# Critical barrier thickness in the surface-donor model

A polar barrier on gallium nitride can hold an electron gas at its lower interface without any doping in the layers. In the surface-donor model the electrons come from donor states at the barrier surface. They move to the interface when the barrier is thicker than

$$
d_{\mathrm{cr}}=\frac{\varepsilon\,(E_D-\Delta E_c)}{q\,\sigma},
$$

and for $d>d_{\mathrm{cr}}$ and a dense donor level ($N_D\ge\sigma/q$, with $N_D$ donor states per area) the sheet density of the gas is

$$
n_s=\frac{\sigma}{q}\left(1-\frac{d_{\mathrm{cr}}}{d}\right).
$$

Here $d$ is the barrier thickness, $\varepsilon$ its static permittivity along the polar axis, $\sigma$ the polarisation charge per area at the interface, $E_D$ the depth of the donor level below the barrier conduction band, and $\Delta E_c$ the conduction-band step. The derivation below finds the field in the barrier, compares the energies of an electron at the two ends, and minimises the total energy.

## Premises and conventions

**Geometry.** The axis $z$ points from the surface into the crystal. The barrier fills $0<z<d$, and GaN fills $z>d$. All charges are uniform sheets parallel to the surface, so the field and the band energies depend on $z$ alone.

**Signs.** The elementary charge $q$ is positive, and an electron carries $-q$. The field $F$ counts as positive when it points along $+z$. $E_D$ and $\Delta E_c$ are positive energies, and $\sigma$ is a positive charge per area.

**Polarisation.** Let $P_b$ and $P_G$ be the components along $+z$ of the zero-field polarisations of the barrier and of GaN. They include the spontaneous part and the part caused by strain. The model takes an orientation with

$$
\sigma=P_b-P_G>0 .
$$

The polarisation that the field induces is contained in $\varepsilon$ and is not counted again in $\sigma$.

**Outer faces.** The common part $P_G$ runs uniformly through both layers. Its bound charges at the two outer faces are taken as compensated by fixed charges there. The remaining part, $\sigma$, exists in the barrier alone. It leaves a bound charge $-\sigma$ at the surface $z=0$ and $+\sigma$ at the interface $z=d$.

**Donors.** The surface carries $N_D$ donor states per area, all at the energy $E_D$ below the conduction-band edge at the surface. A donor is neutral when it holds its electron and has charge $+q$ when it has lost it. "Dense" means $N_D\ge\sigma/q$.

**Channel.** The gas is a sheet at the GaN side of the interface. In the first part of the derivation each of its electrons has the energy of the GaN conduction-band edge there. This neglects the Fermi energy, measured from that edge, and the confinement energy.

**Other charges.** The layers contain no dopants, traps or free holes, and there is no field outside the surface. The electrons occupy the states of lowest total energy, as at zero temperature. The threshold is derived for $E_D>\Delta E_c$.

## Step 1: the field in the barrier

Suppose that $n$ electrons per area have left the donors and entered the channel. The surface then has the charge $-\sigma+qn$, and the interface has $+\sigma-qn$. The two charges are opposite and equal.

Apply Gauss's law to a flat box with one face outside the surface, where the field vanishes, and the other inside the barrier. The box encloses the surface charge, so

$$
\varepsilon F=-\sigma+qn,
\qquad
F=-\frac{\sigma-qn}{\varepsilon}.
$$

For $n<\sigma/q$ the field points towards the surface. There is no charge within the barrier, so $F$ is the same at each depth.

Extend the box into GaN. It now encloses both sheets, whose charges add to zero. The field in GaN is therefore zero, and the permittivity of GaN does not enter the result.

## Step 2: the slope of the conduction band

The conduction-band edge follows the potential energy of an electron. With the electrostatic potential $\varphi$ it is $E_c=-q\varphi+\text{constant}$ within one material. Since $F=-d\varphi/dz$,

$$
\frac{dE_c}{dz}=qF=-\frac{q(\sigma-qn)}{\varepsilon}.
$$

The edge falls from the surface to the interface. Integration over the barrier gives

$$
E_c(0)-E_c(d^-)=\frac{q(\sigma-qn)\,d}{\varepsilon},
$$

where $d^-$ denotes the barrier side of the interface.

This drop has two useful properties. It grows in proportion to $d$ at fixed $n$, and it shrinks when electrons are transferred. The first property produces the threshold, and the second limits the density.

## Step 3: donor level against channel edge

The donor level lies at

$$
E_{\mathrm{don}}=E_c(0)-E_D .
$$

The conduction-band edge of GaN at the interface lies $\Delta E_c$ below that of the barrier:

$$
E_{\mathrm{ch}}=E_c(d^-)-\Delta E_c .
$$

Let $G(n)$ be the energy released when one more electron moves from a donor to the channel. It is the difference of these two levels:

$$
G(n)=E_{\mathrm{don}}-E_{\mathrm{ch}}
=\frac{q(\sigma-qn)\,d}{\varepsilon}-(E_D-\Delta E_c).
$$

The electron has to leave a donor of depth $E_D$. It gains $\Delta E_c$ at the band step and the electrostatic drop across the barrier. Transfer releases energy when the sum of the two gains exceeds $E_D$.

## Step 4: the threshold

Before any transfer, $n=0$ and

$$
G(0)=\frac{q\sigma d}{\varepsilon}-(E_D-\Delta E_c).
$$

This rises linearly with $d$ and passes through zero at

$$
d_{\mathrm{cr}}=\frac{\varepsilon\,(E_D-\Delta E_c)}{q\,\sigma}.
$$

For a thinner barrier the donor level lies below the channel edge, and moving the first electron costs energy. For a thicker barrier the donor level lies above the channel edge, and the first electron releases energy by moving.

The dimensions agree. Dividing $E_D-\Delta E_c$ by $q$ gives a voltage, and dividing $\sigma$ by $\varepsilon$ gives a field. Their quotient is a length.

## Step 5: the equilibrium density

The energy per area after the transfer of $n$ electrons is found by adding the electrons in small portions. Each portion changes the total energy by $-G\,dn'$, so

$$
W(n)=-\int_0^n G(n')\,dn'
=\left(E_D-\Delta E_c-\frac{q\sigma d}{\varepsilon}\right)n+\frac{q^2d}{2\varepsilon}\,n^2 .
$$

Its derivatives are

$$
W'(n)=-G(n),\qquad W''(n)=\frac{q^2d}{\varepsilon}>0 .
$$

The slope $W'$ therefore increases steadily with $n$. Two cases follow.

- **$d\le d_{\mathrm{cr}}$.** Here $G(0)\le0$, so $W'(0)\ge0$. The slope is positive for each $n>0$, and the minimum lies at $n=0$. There is no electron gas.
- **$d>d_{\mathrm{cr}}$.** Here $W'(0)<0$, so the energy first falls. The single minimum lies where $G(n)=0$.

In the second case the condition $G(n_s)=0$ reads

$$
\frac{q(\sigma-qn_s)\,d}{\varepsilon}=E_D-\Delta E_c .
$$

Multiply by $\varepsilon/(qd)$ and use the definition of $d_{\mathrm{cr}}$ on the right-hand side:

$$
\sigma-qn_s=\frac{\varepsilon(E_D-\Delta E_c)}{qd}=\sigma\,\frac{d_{\mathrm{cr}}}{d}.
$$

Solving for $n_s$ gives

$$
n_s=\frac{\sigma}{q}\left(1-\frac{d_{\mathrm{cr}}}{d}\right),\qquad d>d_{\mathrm{cr}} .
$$

This density is smaller than $\sigma/q$ at each finite thickness. A donor sheet with $N_D\ge\sigma/q$ can therefore supply it, which justifies the criterion for a dense level.

## Step 6: why the valence band does not supply the gas first

The valence-band top at the surface lies $E_g$ below $E_c(0)$, where $E_g$ is the barrier gap. An electron taken from there instead of from a donor releases

$$
G_v(n)=G(n)-(E_g-E_D).
$$

With a dense donor level, $G\le0$ in equilibrium on both sides of the threshold. If $E_D<E_g$, it follows that $G_v<0$, and the transfer from the surface valence band costs energy. Deeper in the barrier the valence band lies lower still, because it falls in parallel with $E_c$. A transfer from the GaN valence band to the channel costs the GaN gap, since GaN has no field. The premise of no free holes is thus consistent with the solution.

## What the result says about a barrier

**The voltage across the barrier is pinned.** Above the threshold the band drop equals $E_D-\Delta E_c$ at each thickness. The donor level, the channel edge and the Fermi level coincide. The magnitude of the barrier field is

$$
|F|=\frac{\sigma}{\varepsilon}\ \ (d\le d_{\mathrm{cr}}),
\qquad
|F|=\frac{E_D-\Delta E_c}{qd}\ \ (d>d_{\mathrm{cr}}).
$$

The two expressions agree at $d=d_{\mathrm{cr}}$. A thicker barrier then has a smaller field, because the same voltage is spread over a greater length.

**The density rises steeply and then saturates.** Differentiation gives

$$
\frac{dn_s}{dd}=\frac{\sigma}{q}\,\frac{d_{\mathrm{cr}}}{d^2}.
$$

At the threshold this slope is $\sigma/(q\,d_{\mathrm{cr}})$. For $d\to\infty$ the density tends to $\sigma/q$. Half of that limit is reached at $d=2d_{\mathrm{cr}}$.

**A target density fixes the thickness.** Solving the density formula for $d$ gives

$$
d=\frac{d_{\mathrm{cr}}}{1-qn_s/\sigma}.
$$

The same expression treats a donor sheet that is not dense. If $N_D<\sigma/q$, insert $n_s=N_D$ to find the thickness at which the last donor gives up its electron. Beyond that thickness $G(N_D)>0$, but no donor electron is left. The density stays at $N_D$ as long as $G(N_D)\le E_g-E_D$, since by Step 6 a transfer from the surface valence band then releases no energy.

**The donor depth matters less in a thick barrier.** At fixed $d>d_{\mathrm{cr}}$,

$$
\frac{\partial n_s}{\partial E_D}=-\frac{\varepsilon}{q^2d}.
$$

A deeper donor lowers the density, and this effect decreases as $1/d$.

## Reading the parameters from a thickness series

Multiply the density formula by $d$:

$$
n_s\,d=\frac{\sigma}{q}\,(d-d_{\mathrm{cr}}).
$$

A plot of $n_sd$ against $d$ is a straight line for $d>d_{\mathrm{cr}}$. Its slope is $\sigma/q$, and it meets the thickness axis at $d_{\mathrm{cr}}$. Two samples with thicknesses $d_a,d_b$ above the threshold and densities $n_a,n_b$ suffice to solve for both parameters:

$$
\frac{\sigma}{q}=\frac{n_bd_b-n_ad_a}{d_b-d_a},
\qquad
d_{\mathrm{cr}}=\frac{d_ad_b\,(n_b-n_a)}{n_bd_b-n_ad_a}.
$$

With a known $\varepsilon$, these values give $E_D-\Delta E_c=q\sigma d_{\mathrm{cr}}/\varepsilon$. The series determines this difference and not the two energies separately, because they enter the formulas as a difference. A separate value of $\Delta E_c$ is needed to obtain $E_D$.

## Restoring the Fermi energy

The neglected filling energy can be added for a simple channel. Take one parabolic subband with two spin states and effective mass $m$, and place its bottom at the GaN band edge. The confinement energy remains neglected.

In two dimensions the states up to the wave number $k_F$ hold

$$
n=2\int_0^{k_F}\frac{2\pi k\,dk}{(2\pi)^2}=\frac{k_F^2}{2\pi}
$$

electrons per area. The Fermi energy above the subband bottom is therefore

$$
\delta(n)=\frac{\hbar^2k_F^2}{2m}=\frac{\pi\hbar^2}{m}\,n .
$$

The next electron must enter at this height, so the equilibrium condition changes from $G(n)=0$ to $G(n)=\delta(n)$. Written with $d_{\mathrm{cr}}$, the released energy is

$$
G(n)=\frac{q\sigma}{\varepsilon}(d-d_{\mathrm{cr}})-\frac{q^2d}{\varepsilon}\,n .
$$

Set this equal to $\delta(n)$ and multiply by $\varepsilon/q^2$:

$$
\frac{\sigma}{q}(d-d_{\mathrm{cr}})=n\,(d+\ell),
\qquad
\ell=\frac{\pi\varepsilon\hbar^2}{mq^2}.
$$

The density with the filling energy, called $n_F$, is

$$
n_F=\frac{\sigma}{q}\,\frac{d-d_{\mathrm{cr}}}{d+\ell}
=n_s\,\frac{d}{d+\ell}.
$$

The threshold is unchanged, because $\delta(0)=0$. Above it the density is reduced by the factor $d/(d+\ell)$. The simple formula is recovered when $d$ is much greater than $\ell$.

## Numerical illustration: AlN on GaN

Take an AlN barrier of 4 nm on GaN with a dense surface donor level 3 eV below the AlN conduction band. The compiled inputs are:

- static dielectric constant of AlN along the polar axis: 9.21 (Feneberg 2013)
- gap of AlN: 6.015 eV (Feneberg 2010)
- gap of GaN: 3.44 eV (Wing 2021)

The model uses these bulk values for the layers. It further needs an assumed polarisation charge $\sigma/q$ of 6 × 10¹³ cm⁻², an assumed fraction 0.7 of the gap difference that falls to the conduction band, and, for the filling energy, an assumed electron mass of 0.2 free-electron masses. The results are those of this model.

**Band step.** The conduction-band step is the assumed fraction times the gap difference, which gives $\Delta E_c$ = 1.80 eV. The energy that the barrier field must supply is $E_D-\Delta E_c$ = 1.20 eV. The donor level lies 3.02 eV above the surface valence band, so the condition $E_D<E_g$ holds.

**Threshold.** Before transfer the barrier field is $\sigma/\varepsilon$ = 1.18 V/nm. Dividing the required voltage by this field gives

$d_{\mathrm{cr}}$ = 1.02 nm.

The chosen barrier is thicker than this, so the gas is present.

**Density.** The main formula gives

$n_s$ = 4.48 × 10¹³ cm⁻².

The filling length is $\ell$ = 0.609 nm. With the filling energy the density becomes $n_F$ = 3.88 × 10¹³ cm⁻², a reduction of 13.2 percent.

The simple density $n_s$ is compared with the density $n_F$, which includes the filling energy, as the barrier thickness varies at fixed $\sigma/q$ = 6 × 10¹³ cm⁻², $E_D$ = 3 eV, $\Delta E_c$ = 1.80 eV, dielectric constant 9.21 and electron mass 0.2 free-electron masses. Both densities set in at the same $d_{\mathrm{cr}}$ and rise towards $\sigma/q$, with $n_F$ below $n_s$. The gap between them first widens and then narrows as the barrier becomes thicker.

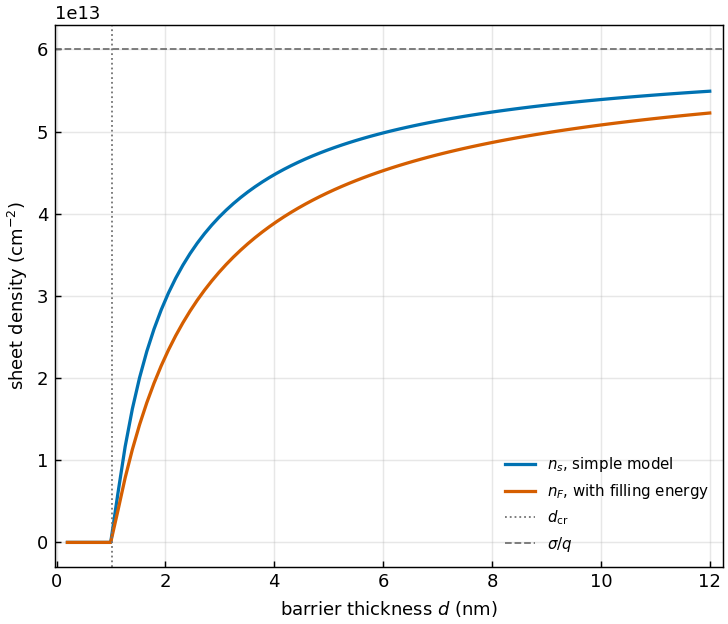

The same inputs give the following values for three thicknesses:

| $d$ (nm) | barrier field (V/nm), simple model | $n_s$ (cm⁻²) | $n_F$ (cm⁻²) |
|---|---|---|---|
| 2 | 0.599 | 2.95 × 10¹³ | 2.26 × 10¹³ |
| 4 | 0.299 | 4.48 × 10¹³ | 3.88 × 10¹³ |
| 8 | 0.150 | 5.24 × 10¹³ | 4.87 × 10¹³ |

The threshold depends on the assumed band step. At fixed $\sigma$, lowering $\Delta E_c$ by 0.1 eV raises $d_{\mathrm{cr}}$ by $\varepsilon/(q\sigma)$ times that energy, which is 0.0848 nm.